# Choosing a formula for the Ginzburg-Landau parameter

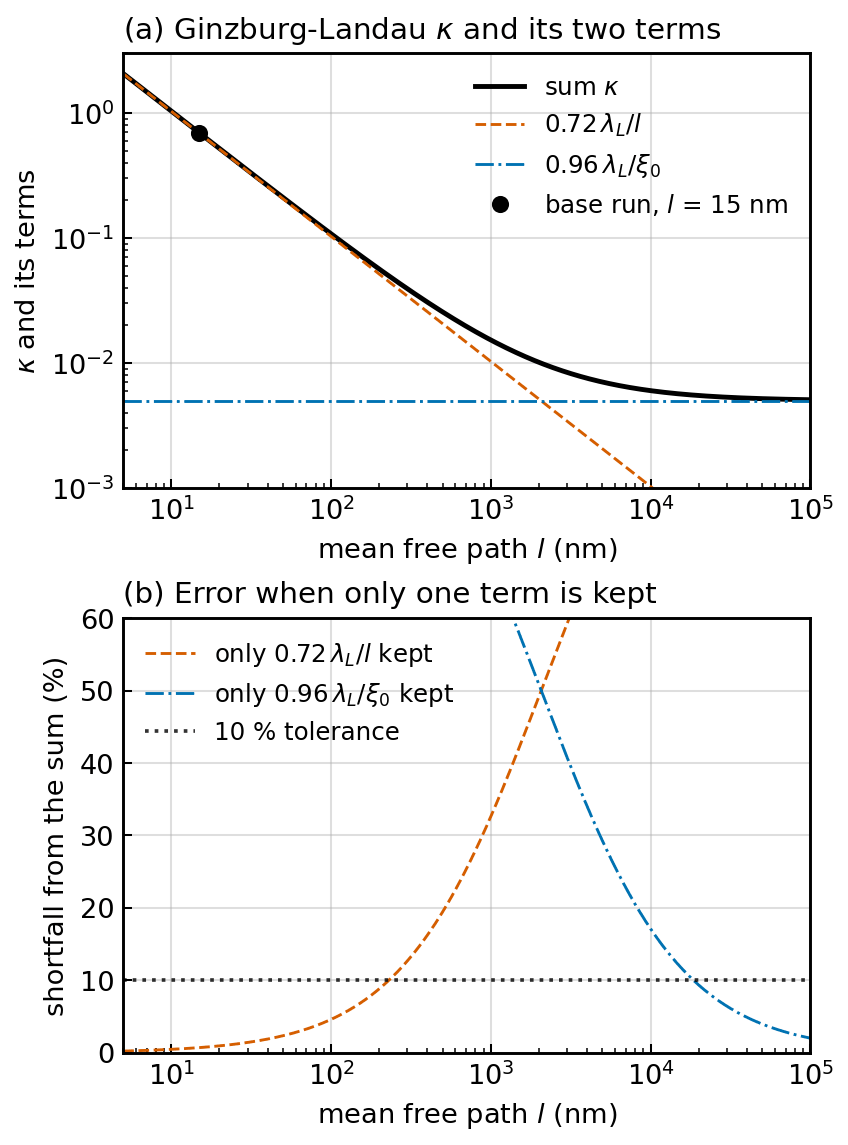

## Exercise

The Ginzburg-Landau parameter $\kappa$ compares how deeply a magnetic field enters a superconductor with the distance over which the superconducting state can vary. For a metal with electron mean free path $l$, it is estimated by

$$\kappa = 0.96\,\frac{\lambda_L}{\xi_0} + 0.72\,\frac{\lambda_L}{l},$$

where $\lambda_L$ is the London penetration depth and $\xi_0$ the coherence length, both for the pure metal. The curves are calculated for a model metal with inputs close to those of zinc: a BCS energy gap sets $\xi_0$, and the density of free electrons sets $\lambda_L$. Only $l$ changes along the axis.

You may drop one term if the result stays within 10 % of the sum.

1. For which mean free paths may you keep only the scattering term, $0.72\,\lambda_L/l$? For which may you keep only the pure-metal term, $0.96\,\lambda_L/\xi_0$? By what factor in $l$ are the two ranges separated?
2. The values of $\xi_0$ and $\lambda_L$ are not given. Find both from panel (a).
3. Another metal has $\xi_0 = 300$ nm and an unknown $\lambda_L$. Find its two ranges for the same tolerance.
4. A superconductor is type I for $\kappa < 1/\sqrt{2}$ and type II above that. At what mean free path does the model metal change type? If you use only one term to find this length, which one should it be, and how large is the error?

## Solution

**1. The two ranges.** In panel (b), follow the dotted line from the left. It meets the orange curve at $l \approx 230$ nm and the blue curve at $l \approx 1.8\times10^4$ nm. Each curve gives the error made by keeping the term named in the legend, so:

- the scattering term is enough for $l \lesssim 230$ nm;
- the pure-metal term is enough for $l \gtrsim 1.8\times10^4$ nm, or 18 µm.

The ratio is $1.8\times10^4/230 \approx 80$. For almost two decades of mean free path, both terms are needed.

**2. The hidden lengths.** In panel (a), the orange and blue lines cross at $l_\times \approx 2.1\times10^3$ nm, at a height of about $5\times10^{-3}$. The two terms are equal there, and $\lambda_L$ cancels:

$$\frac{0.72}{l_\times} = \frac{0.96}{\xi_0}
\quad\Rightarrow\quad
\xi_0 = \frac{0.96}{0.72}\,l_\times \approx 2.8\times10^3\ \text{nm}.$$

The position of the crossing gives $\xi_0$; its height then gives the other length:

$$\lambda_L = \frac{(5\times10^{-3})(2.8\times10^3\ \text{nm})}{0.96} \approx 15\ \text{nm}.$$

**3. Another metal.** A dropped term may make up at most one tenth of the sum. The kept term then makes up at least nine tenths, so it must be at least nine times the dropped one. The ratio of the two terms is

$$\frac{0.72\,\lambda_L/l}{0.96\,\lambda_L/\xi_0} = \frac{0.75\,\xi_0}{l}.$$

The unknown $\lambda_L$ has cancelled again. Setting this ratio to 9 and to 1/9 gives the general rule:

- scattering term only: $l \le 0.75\,\xi_0/9 = \xi_0/12$;
- pure-metal term only: $l \ge 9\times0.75\,\xi_0 = 6.75\,\xi_0$.

For $\xi_0 = 300$ nm, the limits are 25 nm and about 2000 nm.

The gap between the ranges is a factor of $9\times9 = 81$, whatever the metal. This agrees with the 80 read from the figure. A different $\xi_0$ slides both curves of panel (b) sideways on the logarithmic axis without changing their shapes.

You can test this reasoning with a looser tolerance. At 20 %, the kept term need only be four times the dropped one, so the gap should shrink to a factor of $4\times4 = 16$. Follow the 20 % grid line in panel (b) and compare its two crossings.

**4. The change of type.** We need $\kappa = 1/\sqrt{2} \approx 0.71$. In panel (a), the black curve reaches this height close to the marked point, far inside the range where the scattering term is enough. Keeping that term alone,

$$l \approx 0.72\sqrt{2}\,\lambda_L \approx 1.02\,\lambda_L \approx 15\ \text{nm}.$$

The metal is type II for shorter mean free paths and type I for longer ones. The boundary lies where the mean free path nearly equals the London depth, and $\xi_0$ has dropped out of the estimate.

For the error, look at the orange curve in panel (b) near 15 nm: it lies below 1 %. Since $\kappa$ is almost proportional to $1/l$ here, the boundary shifts by the same small percentage, less than 0.15 nm. Uncertainty in reading $\lambda_L$ from the graph matters more.

So does the electron mass. The model uses the free-electron value; heavier carriers would increase $\lambda_L$ and move the change of type to a longer mean free path. The rule in part 3, written in terms of $\xi_0$, would keep its form.

The calculation behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
